\section*{Critical-thickness budget of a SiGe/Si superlattice as one mean-strain film}

A stack of $N$ periods, each a SiGe layer of thickness $a$ and a Si layer of thickness $s$, grows coherently on a relaxed SiGe buffer. The budget below states how much misfit the stack can carry before a dislocation at its lower interface lowers the energy. Both layers enter with their misfits measured from the buffer.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The stack is a laterally unbounded blanket film with a free upper surface. The buffer is thick and stress-free. Stack and buffer share one isotropic shear modulus $G$ and one Poisson ratio $\nu$.
\item A layer with free lattice parameter $a_l$ on a buffer with lattice parameter $a_b$ has the misfit $f=(a_l-a_b)/a_b$. Positive $f$ means compression. The SiGe layers have misfit $f_1$, the Si layers $f_2$, and terms of second order in $f$ are dropped.
\item A threading dislocation already crosses the stack. It can glide and leave behind a straight misfit line at depth $d$ below the surface. Friction and interactions with other dislocations are left out.
\item The Burgers vector has length $b$. It makes the angle $\theta$ with the misfit line, and the angle $\lambda$ with the in-plane direction perpendicular to that line. Its sense is chosen so that glide releases misfit energy, and $\cos\lambda>0$.
\item The elastic energy of the misfit line is cut off at the outer radius $d$ and the inner radius $b/e$, where $e$ is the base of natural logarithms. The inner radius represents the core.
\end{enumerate}

\subsection*{Step 1: stress in a coherent layer}

A coherent layer takes the in-plane lattice parameter of the buffer. Its in-plane elastic strain is
\begin{equation}
\varepsilon=\frac{a_b}{a_l}-1=\frac{1}{1+f}-1\simeq -f .
\end{equation}
The free surface makes the vertical stress vanish. Hooke's law then gives the vertical strain $-2\nu\varepsilon/(1-\nu)$ and the equal in-plane stresses
\begin{equation}
\sigma=\frac{2G(1+\nu)}{1-\nu}\,\varepsilon=-K f,\qquad K=\frac{2G(1+\nu)}{1-\nu}.
\end{equation}

\subsection*{Step 2: energy released by glide}

Let the slip plane be inclined at an angle $\varphi$ to the film plane. Let $\hat p$ be the in-plane direction perpendicular to the misfit line and $\hat z$ the film normal. The slip-plane normal is $\hat n=\hat p\sin\varphi+\hat z\cos\varphi$. The biaxial stress exerts the traction $\sigma\sin\varphi\,\hat p$ on this plane, and its component along the Burgers vector does the work $\sigma b\sin\varphi\cos\lambda$ per unit area.

When the threading segment advances by $dL$, the part of it within a height $d\zeta$ sweeps the area $dL\,d\zeta/\sin\varphi$. The factor $\sin\varphi$ cancels. Summing over all heights above the misfit line gives the released energy per unit advance,
\begin{equation}
w_{\rm rel}(d)=b\cos\lambda\left|\int_0^d\sigma\,d\zeta\right|
=K b\cos\lambda\,|M(d)|,\qquad M(d)=\int_0^d f(\zeta)\,d\zeta ,
\end{equation}
with $\zeta$ measured downward from the surface. The work is linear in the stress, so layers of opposite misfit subtract.

\subsection*{Step 3: energy cost of the misfit line}

The Burgers vector has a screw part $b\cos\theta$ and an edge part $b\sin\theta$. At distance $r$ from the line, the corresponding shear tractions on the slip plane are $Gb\cos\theta/(2\pi r)$ and $Gb\sin\theta/[2\pi(1-\nu)r]$. Creating the dislocation raises the slip from zero to its final value while the tractions grow in proportion, which gives the factor $1/2$:
\begin{equation}
w_{\rm line}(d)=\frac12\int_{b/e}^{d}\frac{Gb^2}{2\pi r}
\left(\cos^2\theta+\frac{\sin^2\theta}{1-\nu}\right)dr .
\end{equation}
The bracket equals $(1-\nu\cos^2\theta)/(1-\nu)$, and the integral of $1/r$ equals $\ln(d/b)+1$. Hence
\begin{equation}
w_{\rm line}(d)=\frac{Gb^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)}
\left[\ln\frac{d}{b}+1\right].
\end{equation}

\subsection*{Step 4: stability at depth $d$}

An advance $dL$ lengthens the misfit line by $dL$ and leaves the length of the threading segment above it unchanged. The stack resists this advance if $w_{\rm line}\ge w_{\rm rel}$. Division by $Kb\cos\lambda$ removes $G$ and the factor $1-\nu$:
\begin{equation}
|M(d)|\le B(d),\qquad
B(d)=\beta\left[\ln\frac{d}{b}+1\right],\qquad
\beta=\frac{b(1-\nu\cos^2\theta)}{8\pi(1+\nu)\cos\lambda}.
\end{equation}

\subsection*{Step 5: the stack as one film}

For a misfit line at the interface between stack and buffer, $d=H=N(a+s)$. Each period adds $af_1+sf_2$ to $M$, so that
\begin{equation}
M(H)=N(af_1+sf_2)=H\bar f,\qquad
\bar f=\frac{af_1+sf_2}{a+s}.
\end{equation}
A uniform film of thickness $H$ and misfit $\bar f$ has the same $M(H)$ and the same $B(H)$. The budget is therefore
\begin{equation}
\boxed{\;N\,|af_1+sf_2|\le
\frac{b(1-\nu\cos^2\theta)}{8\pi(1+\nu)\cos\lambda}
\left[\ln\frac{N(a+s)}{b}+1\right]\;}
\end{equation}
On a Si buffer $f_2=0$, and the left side becomes $Na|f_1|$. On a relaxed SiGe buffer the Si layers are under tension, $f_2<0$, and their term must be kept.

\subsection*{Step 6: lines inside the stack}

The budget is a necessary condition, because it tests one depth. The condition of Step 4 must also hold for lines higher in the stack. Within a layer, $M$ is linear in $d$, so $|M|$ is convex. The second derivative of $B$ is $-\beta/d^2$, so $B$ is concave. The margin $B-|M|$ is then concave within each layer and takes its lowest value at an end of the layer.

For all depths from $b$ to $H$ it thus suffices to test $d=b$ and every interface. Below the stack $M$ stays constant while $B$ grows, so a line in the buffer adds no further condition. These tests cover single misfit lines; pairs of lines enclosing a buried layer are outside the premises.

\subsection*{Numerical illustration}

Take a buffer with Ge fraction $x_b=$ 0.2, that is, relaxed Si$_{1-x_b}$Ge$_{x_b}$. The stack has $N=$ 3 periods. Each period starts with 8 nm of SiGe with Ge fraction $x=$ 0.3 and ends with 6 nm of Si, so the top layer is Si.

Let the free lattice parameter grow linearly with Ge fraction, in proportion to $1+\kappa x$, with an assumed $\kappa=$ 0.04. The misfit from the buffer is
\begin{equation}
f(x)=\frac{1+\kappa x}{1+\kappa x_b}-1=\frac{\kappa(x-x_b)}{1+\kappa x_b}.
\end{equation}
This gives $f_1=$ 0.397\% for SiGe and $f_2=$ −0.794\% for Si. The mean misfit is $\bar f=$ −0.113\%, so the stack as a whole is under tension.

The Burgers length is assumed to be $b=$ 0.38 nm. For a (001) film with misfit line along $[1\bar10]$, slip plane $(111)$ and Burgers vector along $[10\bar1]$, the scalar products give $\cos\theta=\cos\lambda=1/2$. An isotropic solid has $\nu=C_{12}/(C_{11}+C_{12})$. The compiled values for Si (Oses 2018), $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa, give $\nu=$ 0.279, which the model uses for all layers. The prefactor is then $\beta=$ 0.0220 nm.

The total thickness is $H=$ 42 nm. The two sides of the budget are
\begin{equation}
N|af_1+sf_2|=0.0476\ \mathrm{nm},\qquad
B(H)=0.1255\ \mathrm{nm}.
\end{equation}
The stack meets the mean-film budget and uses 38\% of it. The interface tests of Step 6 are, from the surface downward:

\begin{center}
\begin{tabular}{lcccc}
Layer above the line & $d$ (nm) & $|M(d)|$ (nm) & $B(d)$ (nm) & $|M|/B$ \\
\hline
Si & 6 & 0.0476 & 0.0827 & 0.58 \\
SiGe & 14 & 0.0159 & 0.1014 & 0.16 \\
Si & 20 & 0.0635 & 0.1092 & 0.58 \\
SiGe & 28 & 0.0317 & 0.1166 & 0.27 \\
Si & 34 & 0.0794 & 0.1209 & 0.66 \\
SiGe & 42 & 0.0476 & 0.1255 & 0.38 \\
\end{tabular}
\end{center}

Every ratio is below 1. At $d=b$ the condition reads $|f_2|b\le\beta$ and is also met. The model stack is therefore stable against a single misfit line at every depth from $b$ to $H$. The largest ratio among the interfaces, 0.66, belongs to the lower face of the lowest Si layer: a line there leaves the compressed SiGe layer beneath it out of the sum, and that layer no longer offsets the tension above.

The plot below shows $|M(d)|$ and its limit $B(d)$ from $d=b$ to $d=H$ for this stack of 3 periods, with 8 nm of SiGe at $x=$ 0.3 and 6 nm of Si in each, on the buffer with $x_b=$ 0.2. The sum $|M|$ rises through each Si layer and falls through each SiGe layer, but stays below $B$ throughout. The straight line for a uniform film of misfit $\bar f$ meets $|M|$ at the end of every full period and misses the peaks at the lower faces of the Si layers.

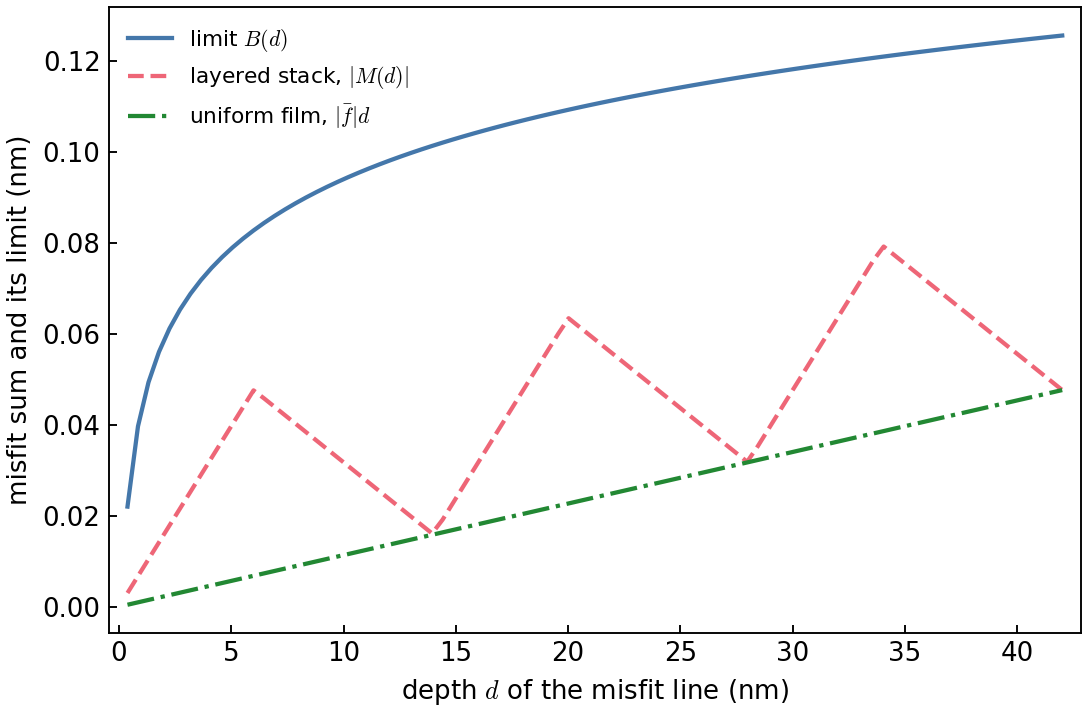

